Why do the length, velocity and acceleration forms disagree for Li⁺?

For H = p²/2m + V(r) with local V, I derived ⟨f|p|i⟩ = imω⟨f|r|i⟩ and ⟨f|∇V|i⟩ = mω²⟨f|r|i⟩, where ħω = E_f − E_i. For Li⁺ 1s² → 1s2p with screened hydrogenic trial functions, the three forms give me three different dipole matrix elements. Which step of the proof have I lost, and how large is the correction?

Answer

You have lost the assumption that both states are eigenstates of H.

Where it enters

Use atomic units (ħ = m = e = 4πε₀ = 1), a fixed point nucleus of charge Z, and real, normalised states of the nonrelativistic Hamiltonian

H = −(∇₁² + ∇₂²)/2 − Z/r₁ − Z/r₂ + 1/r₁₂.

For polarisation along z define

D = z₁ + z₂,
A = −(∂/∂z₁ + ∂/∂z₂),
F = Z(z₁/r₁³ + z₂/r₂³).

Here A is −i times the total momentum along z. A local potential commutes with D. The repulsion is unchanged when both electrons are shifted together, so it commutes with A. Hence

[H, D] = A,  [H, A] = F.

Write L = ⟨f|D|i⟩, U = ⟨f|A|i⟩ and G = ⟨f|F|i⟩. For eigenstates, H can be replaced by E_f on the left and E_i on the right, so ⟨f|[H, X]|i⟩ = ω⟨f|X|i⟩. This is the step that uses the assumption. Taking X = D and X = A gives your relations, U = ωL and G = ωU = ω²L.

Dropping it

For trial states n = i, f, set E_n = ⟨n|H|n⟩ and ω = E_f − E_i, and define the residuals |ρ_n⟩ = (H − E_n)|n⟩. Since H is Hermitian,

⟨f|[H, X]|i⟩ = ω⟨f|X|i⟩ + Δ(X),
Δ(X) = ⟨ρ_f|X|i⟩ − ⟨f|X|ρ_i⟩,

provided these integrals exist. The corrected relations are

U = ωL + Δ(D),  G = ωU + Δ(A).

Now let |n⟩ be proportional to |n⁰⟩ + ε|η_n⟩, where |n⁰⟩ is an eigenstate of energy E_n⁰ and |η_n⟩ is orthogonal to it. The cross terms in the energy vanish, so E_n = E_n⁰ + O(ε²). The residual is ε(H − E_n⁰)|η_n⟩ + O(ε²), which gives the first correction:

Δ(X) = ε[⟨η_f|(H − E_f⁰)X|i⁰⟩ − ⟨f⁰|X(H − E_i⁰)|η_i⟩] + O(ε²).

An error in the states thus enters the energies at second order but separates the three forms at first order.

The screened functions

Take the 1s and 2p orbitals

u_a = √(a³/π) exp(−ar),  v = √(k⁵/π) z exp(−kr),

with a = Z − σ and k = (Z − τ)/2, where σ and τ are screening constants. The spatial parts of the singlet states are

|i⟩ = u_a(1)u_a(2),
|f⟩ = [u_Z(1)v(2) + v(1)u_Z(2)]/√2,

where u_Z is the unscreened 1s orbital. Their energies are

E_i = −Z² + σ² + 5a/8,
E_f = −5Z²/8 + τ²/8 + J + K.

The repulsion contributes 5a/8 in the first, and in the second the direct and exchange integrals

J = k/2 − k⁵(3Z + k)/[2(Z + k)⁵],
K = 28Z³k⁵/[3(Z + k)⁷].

By parity, D, A and F must act on the electron that ends in 2p. The other electron supplies the overlap S = 8(aZ)^(3/2)/(a + Z)³. Put s = a + k and C = (4√2/3)S√(a³k⁵). Angular integration leaves integrals over 0 < r < ∞:

L = C ∫ r⁴ exp(−sr) dr = 24C/s⁵,
U = Ca ∫ r³ exp(−sr) dr = 6Ca/s⁴,
G = CZ ∫ r exp(−sr) dr = CZ/s².

The integrands peak at r = 4/s, 3/s and 1/s, so the length, velocity and acceleration forms weight large, intermediate and small radii respectively. The relative corrections follow by division:

δ₁ = Δ(D)/(ωL) = as/(4ω) − 1,
δ₂ = Δ(A)/(ωU) = Zs²/(6aω) − 1.

To find their leading terms, expand in 1/Z at fixed σ and τ. The energies give ω = 3Z²/8 − γZ + O(1), where γ = 5/8 − (J + K)/Z evaluated at k = Z/2, that is, γ = 0.3651. The zeroth-order terms of δ₁ and δ₂ cancel, leaving

δ₁ = (8γ − 5σ − τ)/(3Z) + O(1/Z²),
δ₂ = (8γ − σ − 2τ)/(3Z) + O(1/Z²).

The size for Li⁺

Set Z = 3 and σ = 5/16, which minimises E_i. Assume τ = 1, meaning that the inner electron screens one full charge from the 2p electron. The following numbers belong to this model.

The transition energy is ω = 2.233 hartree. The closed forms give δ₁ = 10.9 % and δ₂ = 13.3 %. The 1/Z terms alone give 3.98 % and 6.76 %, underestimating both at this Z, so we use the closed forms.

Both corrections fall as the nuclear charge grows, and they approach their 1/Z terms from above only well beyond Li⁺. The plot shows the closed forms of δ₁ and δ₂ and their 1/Z terms against Z on logarithmic axes, with σ = 5/16 and τ = 1 held fixed. At Z = 3, marked by the vertical line, the closed forms are still 2.7 and 2.0 times their respective 1/Z terms.

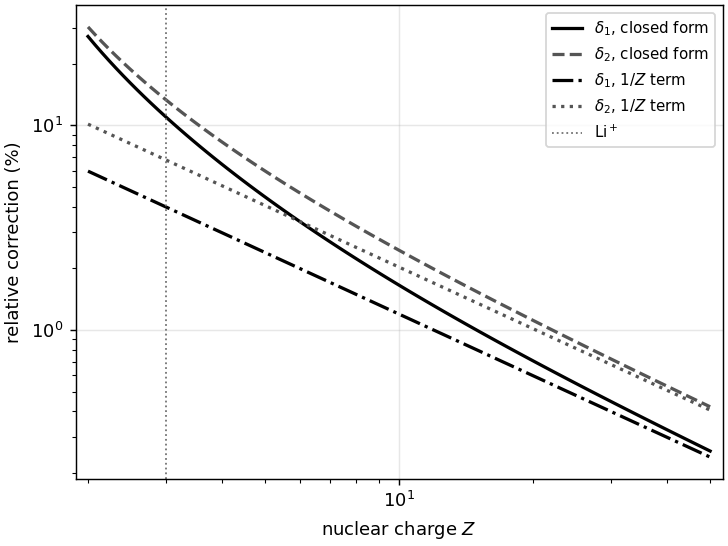

Each form supplies a dipole matrix element d and an oscillator strength 2ωd²:

Length: d = L = 0.291 bohr, strength 0.378.
Velocity: d = U/ω = L(1 + δ₁) = 0.323 bohr, strength 0.466.
Acceleration: d = G/ω² = L(1 + δ₁)(1 + δ₂) = 0.366 bohr, strength 0.598.

The velocity strength exceeds the length strength by 23 %, and the acceleration strength exceeds it by 58 %.

No other choice of ω removes both corrections. With these functions, U = ωL requires ω = 2.478 hartree, whereas G = ωU requires ω = 2.530 hartree. To make all three forms agree, you must change the wavefunctions.